\section*{Trace condition, vortexability and Laughlin states of Dirac zero modes}

\subsection*{Model and claims}

A two-dimensional Dirac fermion of charge $q$ and velocity $v$ moves in a smooth perpendicular field $B(\mathbf r)$ with the periodicity of a square lattice and one flux quantum per cell. Take the cell side as the unit of length and orient the axes so that $b=qB/\hbar$ has mean $2\pi$. Write $z=x+iy$, $b=\nabla^2\phi$ and $\boldsymbol\Pi=-i\nabla-(-\partial_y\phi,\partial_x\phi)$. Then
\begin{equation}
H=\hbar v\begin{pmatrix}0&D^\dagger\\ D&0\end{pmatrix},\qquad
D=\Pi_x+i\Pi_y=-2i(\partial_{\bar z}+\partial_{\bar z}\phi).
\end{equation}
Here $\phi=\phi_0+\chi$, with $\chi$ real and periodic, and $\phi_0=\pi y^2$ (Landau gauge) or $\pi|z|^2/2$ (symmetric gauge). Wave functions in the two gauges differ by the phase $e^{i\pi xy}$. The zero modes of the upper component are
\begin{equation}\label{eq:zero}
\psi=f(z)\,e^{-\phi},\qquad f\ \text{entire}.
\end{equation}
Those of the lower component, $\overline{f(z)}\,e^{\phi}$, cannot be normalised. Let $P$ project onto the band of zero modes, and put $Q=1-P$.

For Bloch states $\psi_{\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{\mathbf k}$, with $u$ normalised on a cell, define $\kappa=k_x+ik_y$, $P_{\mathbf k}=|u\rangle\langle u|$ and $Q_{\mathbf k}=1-P_{\mathbf k}$. The quantum geometric tensor and the Chern number are
\begin{equation}
\eta_{ab}=\langle\partial_{k_a}u|Q_{\mathbf k}|\partial_{k_b}u\rangle
=g_{ab}+\frac i2\epsilon_{ab}\Omega,\qquad
C=\frac1{2\pi}\int_{\rm BZ}\Omega\,d^2k,
\end{equation}
with $\epsilon_{xy}=1$. In this convention $\Omega$ is the curl of $-i\langle u|\nabla_{\mathbf k}u\rangle$; the opposite sign of the connection reverses $\Omega$ and $C$.

Confine $N$ identical fermions to the band, where their kinetic energy is zero. For a positive integer $s$, define a zero-range repulsion by its energy in a normalised state,
\begin{equation}\label{eq:E}
E=\sum_{i<j}\sum_{n=0}^{2s}V_n\int\delta(\mathbf r_i-\mathbf r_j)
\left|(D_i^\dagger-D_j^\dagger)^n\Psi\right|^2d^{2N}r,\qquad V_n>0.
\end{equation}
This is nonnegative, and at most $2s$ derivatives act on $\Psi$. A smooth band state that vanishes to order $2s+1$ whenever two particles meet therefore has $E=0$ and is a ground state.

Each route will prove four claims.
\begin{enumerate}
\item[(a)] Every smooth single band obeys $\operatorname{tr}g\ge|\Omega|$.
\item[(b)] Three conditions are equivalent: $\operatorname{tr}g=\Omega$ at every $\mathbf k$ (the trace condition); $u$ is locally a scalar multiple of a function holomorphic in $\kappa$; and $zP=PzP$ (vortexability). For $\operatorname{tr}g=-\Omega$, replace $\kappa,z$ by $\bar\kappa,\bar z$.
\item[(c)] The zero modes meet these conditions, with $C=1$.
\item[(d)] With $\Psi_0$ the filled band, $\Psi_s=\prod_{i<j}(z_i-z_j)^{2s}\,\Psi_0$ lies in the band and has $E=0$, at filling $\nu=1/(2s+1)$.
\end{enumerate}
At each prompt, write down your prediction before reading on.

\subsection*{Route 1: Bloch functions and the torus}

\paragraph{The inequality.}
For any complex vector $\mathbf c$ we have $\mathbf c^\dagger\eta\,\mathbf c=\|Q_{\mathbf k}(\mathbf c\cdot\nabla_{\mathbf k})u\|^2\ge0$.

\emph{Predict: what does the sign of $\det\eta$ imply for $\operatorname{tr}g$?}

Since $\det\eta=\det g-\Omega^2/4\ge0$,
\begin{equation}
(\operatorname{tr}g)^2-\Omega^2=(g_{xx}-g_{yy})^2+4g_{xy}^2+4\det\eta\ge0.
\end{equation}
Together with $\operatorname{tr}g\ge0$ this proves (a). If $\operatorname{tr}g=\Omega$, all three terms vanish, so $\eta_{xx}=\eta_{yy}=\Omega/2$ and $\eta_{xy}=i\Omega/2$. This matrix annihilates $\mathbf c=(1,i)$, which means
\begin{equation}\label{eq:CR}
Q_{\mathbf k}\,\partial_{\bar\kappa}u=0,\qquad
\partial_{\bar\kappa}=\tfrac12(\partial_{k_x}+i\partial_{k_y}).
\end{equation}
Conversely, \eqref{eq:CR} gives $Q_{\mathbf k}\partial_{k_y}u=iQ_{\mathbf k}\partial_{k_x}u$ and hence the same matrix.

Equation \eqref{eq:CR} says $\partial_{\bar\kappa}u=\alpha u$ for a scalar $\alpha(\mathbf k)$. By Dolbeault's lemma, $\partial_{\bar\kappa}\beta=-\alpha$ has a local solution, and $w=e^\beta u$ is holomorphic. In the other direction, any scalar multiple of a holomorphic $w$ satisfies \eqref{eq:CR}.

\paragraph{Multiplying by $z$.}
Take a packet $\Phi=\int_{\rm BZ}a(\mathbf k)\psi_{\mathbf k}\,d^2k$ whose integrand is smooth and periodic in $\mathbf k$.

\emph{Predict: which derivative of $u$ carries $z\Phi$ out of the band?}

Use $ze^{i\mathbf k\cdot\mathbf r}=-2i\partial_{\bar\kappa}e^{i\mathbf k\cdot\mathbf r}$ and integrate by parts. The term with $\partial_{\bar\kappa}a$ stays in the band, leaving
\begin{equation}
Qz\Phi=2i\int_{\rm BZ}a\,e^{i\mathbf k\cdot\mathbf r}\,Q_{\mathbf k}\partial_{\bar\kappa}u\,d^2k.
\end{equation}
Its vanishing for every packet is equivalent to \eqref{eq:CR}. This completes (b).

\paragraph{The zero modes.}
In the Landau gauge the magnetic Bloch conditions are
\begin{equation}\label{eq:bloch}
\psi(x+1,y)=e^{ik_x}\psi(x,y),\qquad
\psi(x,y+1)=e^{ik_y-2\pi ix}\psi(x,y).
\end{equation}
The first gives $f=e^{ik_xz}\sum_nc_ne^{2\pi inz}$ in \eqref{eq:zero}. The second gives $c_{n+1}=e^{-\pi(2n+1)-\kappa}c_n$, so each $\mathbf k$ has one solution, $c_n=e^{-\pi n^2-\kappa n}$. Removing $e^{i\mathbf k\cdot\mathbf r}$ leaves the unnormalised function
\begin{equation}
w_\kappa=e^{-\chi}\sum_{n=-\infty}^{\infty}e^{2\pi inx-\pi(y+n)^2-\kappa(y+n)},
\end{equation}
which is holomorphic in $\kappa$. With $\mathcal N=\langle w|w\rangle$ and $w'=\partial_\kappa w$,
\begin{equation}\label{eq:curv}
\operatorname{tr}g=\Omega
=2\left[\frac{\langle w'|w'\rangle}{\mathcal N}-\frac{|\langle w|w'\rangle|^2}{\mathcal N^2}\right]
=\frac12\nabla_{\mathbf k}^2\ln\mathcal N.
\end{equation}

\emph{Predict: can $\mathcal N$ be periodic in $\mathbf k$ if $C\ne0$?}

It cannot, because the Laplacian of a periodic function integrates to zero. The series gives $w_{\kappa+2\pi i}=e^{-2\pi iy}w_\kappa$ and, on shifting $n$, $w_{\kappa+2\pi}=e^{\pi+\kappa-2\pi ix}w_\kappa$. Thus $\ln\mathcal N$ is $k_x^2/2\pi$ plus a periodic function. The mean of $\Omega$ is $1/2\pi$ over a zone of area $4\pi^2$, so $C=1$, proving (c).

As a model, take $e^{-2\chi}=1+\lambda(\cos2\pi x+\cos2\pi y)$ with an assumed $\lambda=0.25$. In $\mathcal N$, the $x$ integral couples equal or adjacent $n$, and the sum over $n$ extends the $y$ integral to the whole line. The Gaussian integrals give
\begin{equation}
\mathcal N=\frac{e^{k_x^2/2\pi}}{\sqrt2}\left[1+\mu(\cos k_x+\cos k_y)\right],\qquad\mu=\lambda e^{-\pi/2}.
\end{equation}
By \eqref{eq:curv}, this model has $\Omega=1/2\pi-\mu/(1+2\mu)=0.112$ at $\mathbf k=0$ and $\Omega=1/2\pi+\mu/(1-2\mu)=0.217$ at $(\pi,\pi)$. Its field is reversed at $x=y=1/2$, where $b=-13.5$. The trace condition therefore requires neither uniform curvature nor a field of one sign.

The curvature $\Omega$, equal to $\operatorname{tr}g$ at every $\mathbf k$, is plotted along the zone diagonal $k_x=k_y$ for $\lambda=0.25$ and for a weaker and a stronger modulation, always with one flux quantum per cell. As $\lambda$ grows, $\Omega$ falls further below the uniform-field value $1/2\pi$ at the zone centre and rises further above it at the corners. Its mean over the whole zone stays $1/2\pi$, so $C=1$ in each case.

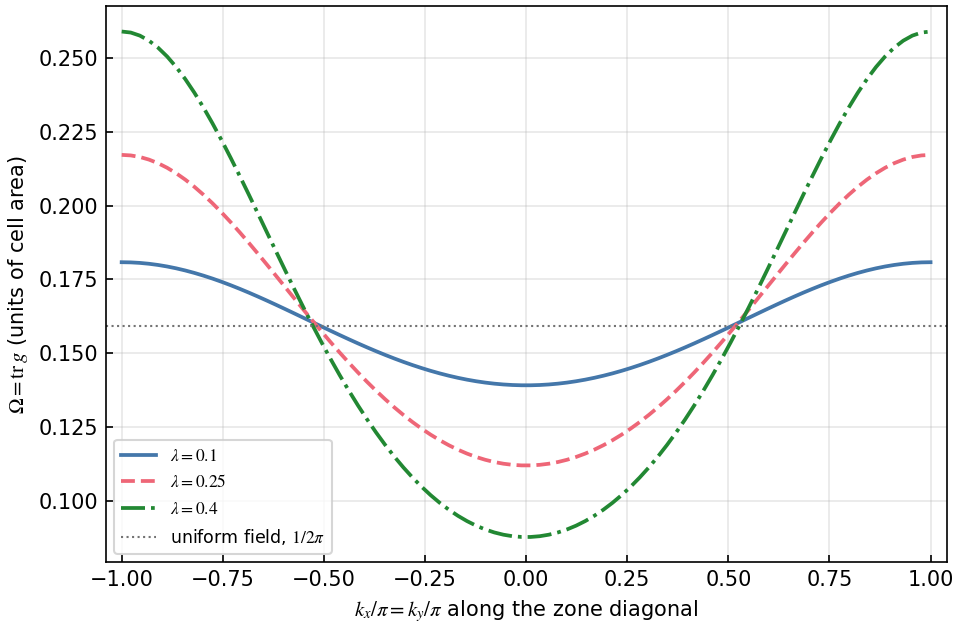

\paragraph{The many-body state.}
Since $z\Phi$ is again a smooth packet in the band, multiplying a Slater determinant of packets by any polynomial in $z_1,\dots,z_N$ keeps it in the band. When two particles meet, antisymmetry supplies one order of vanishing and the factor in (d) supplies $2s$ more. Hence $E=0$.

To count states, use a torus of even side $L$, which holds $L^2$ band states. By \eqref{eq:bloch} these are the entire functions with
\begin{equation}\label{eq:torus}
f(z+L)=f(z),\qquad f(z+iL)=e^{\pi L^2-2\pi iLz}f(z).
\end{equation}
The periodic replacement for a simple zero is the odd theta function $\theta(\zeta)=\sum_n(-1)^ne^{-\pi(n+1/2)^2+2\pi i(n+1/2)\zeta}$. It obeys $\theta(\zeta+1)=-\theta(\zeta)$ and $\theta(\zeta+i)=-e^{\pi-2\pi i\zeta}\theta(\zeta)$. For odd $p$ form the antisymmetric function
\begin{equation}
\Psi=\Bigg[\theta\Big(\sum_j\frac{z_j}L\Big)\prod_{i<j}\theta\Big(\frac{z_i-z_j}L\Big)\Bigg]^p\prod_je^{-\phi(\mathbf r_j)}.
\end{equation}

\emph{Predict: for which $N$ does it satisfy \eqref{eq:torus}?}

Inside the bracket, $N$ factors contain $z_1$, and their arguments add to $Nz_1/L$. Shifting $z_1$ by $L$ or by $iL$ therefore multiplies the holomorphic part by
\begin{equation}
(-1)^{pN}\qquad\text{or}\qquad(-1)^{pN}e^{\pi pN-2\pi ipNz_1/L},
\end{equation}
respectively. These match \eqref{eq:torus} when $pN=L^2$. For $p=1$ there are $L^2$ fermions in $L^2$ orbitals, which is the filled band. For $p=2s+1$ the extra $2s$ powers are the periodic form of the factor in (d). The state has $E=0$ and $\nu=N/L^2=1/(2s+1)$, proving (d).

\subsection*{Route 2: Position operators and the disc}

\paragraph{An operator inequality.}
Start afresh with the operators
\begin{equation}
G=P(xQx+yQy)P,\qquad W=i[PxP,PyP].
\end{equation}
Because $x$ and $y$ commute, $W=-iP(xQy-yQx)P$.

\emph{Predict: how does the squared leakage $(QzP)^\dagger(QzP)$ combine $G$ and $W$?}

Expanding $z$ and $\bar z$ gives
\begin{equation}\label{eq:op}
(QzP)^\dagger(QzP)=G-W,\qquad(Q\bar zP)^\dagger(Q\bar zP)=G+W.
\end{equation}
Both left sides are nonnegative. Thus $G\ge\pm W$, and $G=W$ is equivalent to $QzP=0$, that is, to $zP=PzP$.

To identify the eigenvalues, regard $P_{\mathbf k}$ as $e^{-i\mathbf k\cdot\mathbf r}Pe^{i\mathbf k\cdot\mathbf r}$ acting on functions with the $\mathbf k=0$ boundary conditions. Then $\partial_{k_a}P_{\mathbf k}$ represents $-i[r_a,P]$. Use $P[r_a,P]=-Pr_aQ$, $[r_b,P]P=Qr_bP$ and $(\partial_{k_a}P_{\mathbf k})u=Q_{\mathbf k}\partial_{k_a}u$ to obtain the correspondence
\begin{equation}
Pr_aQr_bP\ \longleftrightarrow\ P_{\mathbf k}(\partial_{k_a}P_{\mathbf k})(\partial_{k_b}P_{\mathbf k})P_{\mathbf k}=\eta_{ab}P_{\mathbf k}.
\end{equation}
The eigenvalues of $G$ and $W$ are therefore $\operatorname{tr}g$ and $\Omega$, and \eqref{eq:op} proves (a).

Likewise $QzP$ corresponds to $2i(\partial_{\bar\kappa}P_{\mathbf k})P_{\mathbf k}$. Choose a fixed vector $\xi$ with $\langle\xi|u\rangle\ne0$ locally, and set $w=u/\langle\xi|u\rangle$. If $QzP=0$, then $\partial_{\bar\kappa}w$ is parallel to $w$, and differentiating $\langle\xi|w\rangle=1$ shows that it vanishes. Conversely, a holomorphic $w$ gives $(\partial_{\bar\kappa}P_{\mathbf k})w=Q_{\mathbf k}\partial_{\bar\kappa}w=0$. This proves (b).

\paragraph{The uniform field.}
Use the symmetric gauge, first with $\chi=0$. Taylor expansion of $f$ in \eqref{eq:zero} gives the orthonormal basis
\begin{equation}
e_m=\sqrt{\frac{\pi^m}{m!}}\,z^me^{-\pi|z|^2/2},\qquad
ze_m=\sqrt{\frac{m+1}\pi}\,e_{m+1},\qquad m=0,1,\dots
\end{equation}
The kernel $\sum_me_m(z)\overline{e_m(z')}$ of $P$ has modulus $e^{-\pi|z-z'|^2/2}$. Its decay makes $P_{\mathbf k}$ smooth, and its diagonal value $1$ means one state per cell.

\emph{Predict: what is $W$ for this ladder?}

With $Z=PzP$ we have $W=\frac12[Z^\dagger,Z]$, whose eigenvalue on $e_m$ is $[(m+1)-m]/2\pi=1/2\pi$. Hence $\Omega=1/2\pi$ and $C=1$.

\paragraph{Switching on the modulation.}
For $0\le t\le1$, multiplication by $S=e^{-t\chi}$ is periodic and bounded, with a bounded inverse. It maps the uniform-field band, with projector $P_0$, onto the zero modes of $\phi_0+t\chi$.

\emph{Predict: can $C$ or vortexability change with $t$?}

The projector onto the image is
\begin{equation}
P_t=SP_0\,(P_0S^2P_0)^{-1}P_0S,
\end{equation}
with the inverse taken within the uniform-field band. The same formula holds at each $\mathbf k$, so $P_{\mathbf k}$ keeps rank one and is smooth in $\mathbf k$ and $t$. The integer $C$ is continuous in $t$ and stays equal to $1$. The functions $Se_m$ span the band, and $zSe_m$ is proportional to $Se_{m+1}$ because $S$ commutes with $z$. Thus $zP=PzP$ at $t=1$, proving (c).

\paragraph{The droplet.}
Fill the orbitals $z^me^{-\phi}$ with $m=0,\dots,N-1$. Orthonormalising them changes their Slater determinant by a constant. The Vandermonde formula then gives, up to normalisation,
\begin{equation}
\Psi_0=\prod_{i<j}(z_i-z_j)\prod_je^{-\phi(\mathbf r_j)},\qquad
\Psi_s=\prod_{i<j}(z_i-z_j)^{2s+1}\prod_je^{-\phi(\mathbf r_j)}.
\end{equation}
In each coordinate $\Psi_s$ has the form \eqref{eq:zero}, so it lies in the band. It vanishes to order $2s+1$ at coincidence, so $E=0$.

\emph{Predict: how many orbitals does $\Psi_s$ use, and how many cells do they cover?}

Its degree in each $z_j$ is $(2s+1)(N-1)$, so it uses $M=(2s+1)(N-1)+1$ orbitals. In orbital $m$, the enclosed area $A=\pi|z|^2$ has the probability density $A^me^{-A}/m!$ when $\chi=0$, with mean and variance both $m+1$. The modulation multiplies any probability by at most $e^{2(\max\chi-\min\chi)}$. By Chebyshev's inequality, $A/(m+1)$ concentrates at $1$ for large $m$. The $M$ orbitals therefore cover $M$ cells to leading order, and
\begin{equation}
\nu=\lim_{N\to\infty}\frac{N}{(2s+1)(N-1)+1}=\frac1{2s+1}.
\end{equation}
This proves (d).

\subsection*{What each route assumes}

\emph{Predict: which claims used the Dirac equation?}

Claims (a) and (b) did not. Both routes derive them for a single band with a smooth projector, with the same position $\mathbf r$ appearing in $z$ and in the Bloch phase. Claims (c) and (d) use the zero modes \eqref{eq:zero} in a smooth periodic field with one flux quantum per cell. Claim (d) also assumes identical fermions confined to that band and the nonnegative repulsion \eqref{eq:E}.

Route 1 assumes the square-cell Bloch conditions \eqref{eq:bloch} and uses Dolbeault's lemma. Its count requires a torus with $L$ even and $L^2$ divisible by $2s+1$, and it replaces the polynomial factor by theta functions. It yields $\Omega$ at each $\mathbf k$ and the filling at finite size.

Route 2 assumes that $\chi$ is bounded, which follows from its smoothness and periodicity, and uses the integer quantisation of $C$. It takes the filled band to be the droplet of the lowest $N$ orbitals and defines the filling as the limit of $N/M$. It yields $C$ without solving for the Bloch functions, and $\Psi_s$ as a polynomial times $\prod_je^{-\phi(\mathbf r_j)}$ for every $N$.